\section*{Synthesis of a 50~GHz silica-on-silicon interleaver by layer peeling}

\subsection*{Problem}

A two-port interleaver sends alternate channels, spaced by $\Delta\nu=$ 50~GHz, to different outputs. Port 1 receives the channel at $\nu_0=$ 193.1~THz. The filter is a lattice of lossless couplers $0,\dots,N$ and $N=3$ delay sections, with light entering port 1. Its target port polynomials are
\begin{equation}
\begin{aligned}
A_3(x)&=\tfrac18\left[(1-\sqrt3)+(3-\sqrt3)x+(3+\sqrt3)x^2+(1+\sqrt3)x^3\right],\\
B_3(x)&=-\tfrac{i}{8}\left[(1+\sqrt3)-(3+\sqrt3)x+(3-\sqrt3)x^2-(1-\sqrt3)x^3\right],
\end{aligned}
\end{equation}
where $x=e^{-i\omega}$, $\omega=2\pi(\nu-\nu_0)/F$ and $F=2\Delta\nu$. Fields vary as $e^{+2\pi i\nu t}$, so a delay multiplies the field by a phase factor with a negative exponent.

The model waveguide has an assumed effective index $n_e=$ 1.45 at $\nu_0$ and an assumed constant group index $n_g=$ 1.47. Its couplers have an assumed, frequency-independent coupling coefficient $\kappa=$ 1.0~mm$^{-1}$, and a coupler of length $L$ has angle $\theta=\kappa L$.

\begin{enumerate}
\item[(a)] Derive the rule that removes one delay section from a lossless pair.
\item[(b)] Find all coupler angles and section phases.
\item[(c)] Find the coupler lengths and the excess arm lengths.
\item[(d)] Find the leakage into port 2 at a detuning $\delta=$ 10~GHz from $\nu_0$ for the target polynomials, and the leakage of the channel at $\nu_0+\Delta\nu$ into port 1 for the lengths of part (c).
\end{enumerate}

\subsection*{Solution}

\paragraph{(a) Peeling rule.}
Let the pair after coupler $n$ be $A_n=\sum_{k=0}^n a_kx^k$ and $B_n=\sum_{k=0}^n b_kx^k$. One layer acts as
\begin{equation}
\begin{pmatrix}A_n\\B_n\end{pmatrix}=
\begin{pmatrix}e^{-i\psi_n}&0\\0&1\end{pmatrix}
\begin{pmatrix}\cos\theta_n&-i\sin\theta_n\\-i\sin\theta_n&\cos\theta_n\end{pmatrix}
\begin{pmatrix}xA_{n-1}\\B_{n-1}\end{pmatrix}.
\end{equation}
For $n<N$ the phase $\psi_n$ belongs to the upper arm of section $n+1$. The phase $\psi_N$ lies behind the last coupler and changes no output power.

Losslessness means $|A_n|^2+|B_n|^2=1$ on $|x|=1$, where $x^*=1/x$. For $n\ge1$ the coefficient of $x^n$ in this identity gives
\begin{equation}
a_na_0^*+b_nb_0^*=0 .
\end{equation}
Inverting the layer gives
\begin{equation}
\begin{aligned}
xA_{n-1}&=e^{i\psi_n}\cos\theta_n\,A_n+i\sin\theta_n\,B_n,\\
B_{n-1}&=ie^{i\psi_n}\sin\theta_n\,A_n+\cos\theta_n\,B_n .
\end{aligned}
\end{equation}
The first line is divisible by $x$ if its constant term vanishes. For $(a_0,b_0)\ne(0,0)$ this requires
\begin{equation}
\frac{a_0}{b_0}=-ie^{-i\psi_n}\tan\theta_n,\qquad
\tan\theta_n=\frac{|a_0|}{|b_0|},\qquad
\psi_n=-\frac{\pi}{2}-\arg\frac{a_0}{b_0},
\end{equation}
with $0\le\theta_n\le\pi/2$. If $a_0=0$ or $b_0=0$, then $\theta_n=0$ or $\pi/2$ and $\psi_n$ may be set to zero.

The same choice lowers the degree of the second line. It makes $(a_0,b_0)$ proportional to $(-ie^{-i\psi_n}\sin\theta_n,\cos\theta_n)$, so the orthogonality relation becomes
\begin{equation}
ie^{i\psi_n}\sin\theta_n\,a_n+\cos\theta_n\,b_n=0,
\end{equation}
which is the vanishing of the $x^n$ term in $B_{n-1}$. Both new polynomials therefore have degree at most $n-1$. The removed matrices are unitary on $|x|=1$, so the new pair is again lossless and the step can be repeated.

After $N$ steps a constant pair remains. Up to a common phase it is the output of coupler 0 followed by $\psi_0$:
\begin{equation}
(A_0,B_0)=(e^{-i\psi_0}\cos\theta_0,\,-i\sin\theta_0).
\end{equation}
The $N$ removals and this last comparison thus supply $N+1$ angles and the $N$ section phases $\psi_0,\dots,\psi_{N-1}$.

\paragraph{(b) Angles and phases.}
First check that the target is lossless. With $y=\sin^2(\omega/2)$ and
\begin{equation}
A_3=\tfrac18(1+x)^2\left[(1-\sqrt3)+(1+\sqrt3)x\right],
\end{equation}
the factors have $|1+x|^2=4(1-y)$ and $|(1-\sqrt3)+(1+\sqrt3)x|^2=4(1+2y)$. Since $B_3(x)=ix^3A_3(-1/x)$, the power $|B_3|^2$ follows from $|A_3|^2$ by $y\to1-y$. Hence
\begin{equation}
|A_3|^2=(1-y)^2(1+2y),\qquad |B_3|^2=y^2(3-2y),
\end{equation}
and the two powers add to 1.

The two output powers cross midway between the channels, and each falls steeply toward the channel that belongs to the other port. The curves show $|A_3|^2$ at port 1 and $|B_3|^2$ at port 2 in decibels against the detuning $\nu-\nu_0$, for the target polynomials with $\Delta\nu=$ 50~GHz.

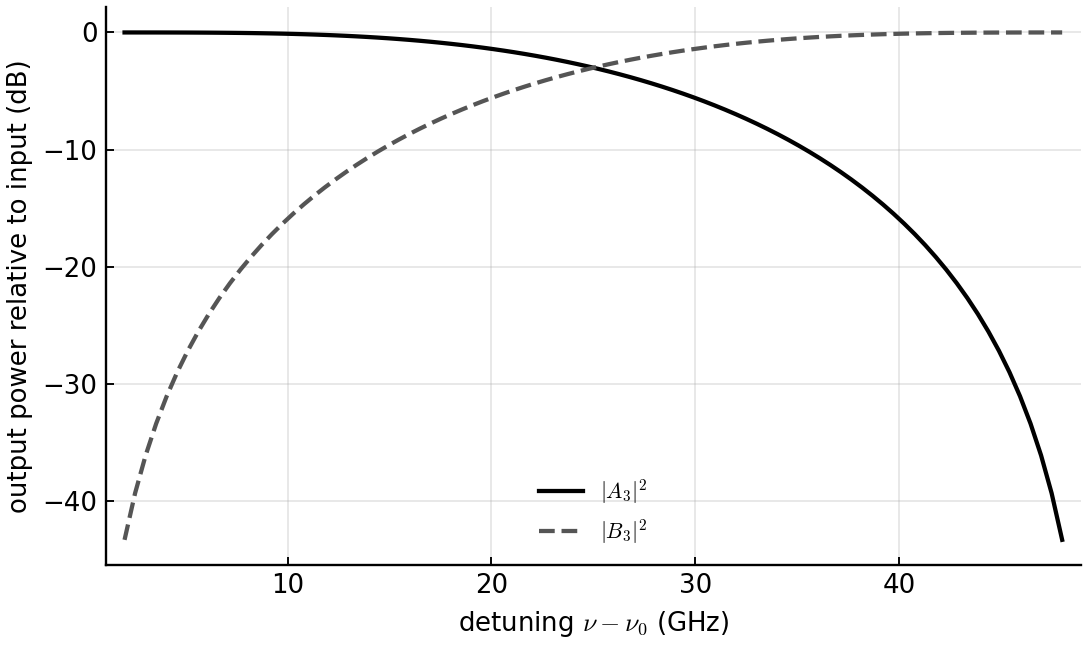

Write $B_n=-iG_n$ with real $G_n=\sum g_kx^k$, and $\varepsilon_n=e^{i\psi_n}=\pm1$. The rule becomes
\begin{equation}
\begin{aligned}
\frac{a_0}{g_0}&=-\varepsilon_n\tan\theta_n,\\
xA_{n-1}&=\varepsilon_n\cos\theta_n\,A_n+\sin\theta_n\,G_n,\\
G_{n-1}&=-\varepsilon_n\sin\theta_n\,A_n+\cos\theta_n\,G_n .
\end{aligned}
\end{equation}

\emph{Step $n=3$.} Here $a_0/g_0=(1-\sqrt3)/(1+\sqrt3)=-(2-\sqrt3)$, so $\theta_3=\pi/12$ and $\psi_3=0$. The remainder is
\begin{equation}
A_2=\frac{\sqrt3\,x+x^2}{2\sqrt2},\qquad G_2=\frac{1-\sqrt3\,x}{2\sqrt2}.
\end{equation}

\emph{Step $n=2$.} Here $a_0=0$, so $\theta_2=0$, and we set $\psi_2=0$. Then
\begin{equation}
A_1=\frac{\sqrt3+x}{2\sqrt2},\qquad G_1=\frac{1-\sqrt3\,x}{2\sqrt2}.
\end{equation}

\emph{Step $n=1$.} Here $a_0/g_0=\sqrt3$, so $\theta_1=\pi/3$ and $\psi_1=\pi$. Then $A_0=-1/\sqrt2$ and $G_0=1/\sqrt2$.

\emph{Remainder.} Comparison with $(e^{-i\psi_0}\cos\theta_0,\sin\theta_0)$ gives $\theta_0=\pi/4$ and $\psi_0=\pi$.

Coupler 2 is the identity. It can be omitted, and sections 2 and 3 merge into one section with factor $x^2e^{-i\pi}$.

\paragraph{(c) Lengths.}
From $L_n=\theta_n/\kappa$:

\begin{center}
\begin{tabular}{cccc}
Coupler & $\theta_n$ & Cross-coupled power $\sin^2\theta_n$ & $L_n$ (mm)\\
\hline
0 & $\pi/4$ & 0.500 & 0.785\\
1 & $\pi/3$ & 0.750 & 1.05\\
2 & 0 & 0 & omitted\\
3 & $\pi/12$ & 0.0670 & 0.262
\end{tabular}
\end{center}

An excess length $\ell$ of the upper arm gives the phase
\begin{equation}
\varphi=\frac{2\pi\ell}{c}\left[n_e\nu_0+n_g(\nu-\nu_0)\right].
\end{equation}
The frequency-dependent part equals $\omega$ for the unit length
\begin{equation}
\Delta L=\frac{c}{n_gF},
\end{equation}
which is 2.0394~mm for $F=$ 100~GHz. The constant part must equal $\pi$ modulo $2\pi$ in both remaining sections. With the guide wavelength $\lambda_g=c/(n_e\nu_0)=$ 1070.7~nm, the nearest admissible lengths to $\Delta L$ and $2\Delta L$ are
\begin{equation}
\ell_j=\left(m_j+\tfrac12\right)\lambda_g,\qquad
m_j=\left\lfloor\frac{j\,\Delta L}{\lambda_g}\right\rfloor,\qquad j=1,2 .
\end{equation}
The integers are $m_1=$ 1904 and $m_2=$ 3809, so $\ell_1=$ 2.03916~mm and $\ell_2=$ 4.07886~mm.

\paragraph{(d) Leakage.}
At the detuning $\delta$, $y=\sin^2(\pi\delta/F)=$ 0.0955. The target polynomials then give
\begin{equation}
|B_3|^2=y^2(3-2y),
\end{equation}
equal to 0.0256, or -15.9~dB.

For the channel at $\nu_0+\Delta\nu$, let $\varphi_1$ and $\varphi_2$ be the phases of $\ell_1$ and $\ell_2$. Multiplying the three coupler and two section matrices gives the port-1 field
\begin{equation}
T=\frac{1}{\sqrt2}\left[\cos\frac{\pi}{12}\,e^{-i\varphi_2}\,\frac{e^{-i\varphi_1}-\sqrt3}{2}
-\sin\frac{\pi}{12}\,\frac{\sqrt3\,e^{-i\varphi_1}+1}{2}\right].
\end{equation}
For the rounded lengths, $10\log_{10}|T|^2=$ -73.7~dB. For the target polynomials this channel has $y=1$ and $|A_3|^2=0$, so the leakage found here comes from rounding the two arm lengths.

\paragraph{Answer.}
The interleaver has three couplers with angles $\pi/4$, $\pi/3$ and $\pi/12$, in order from the input. They are separated by excess arm lengths of 2.03916~mm and 4.07886~mm.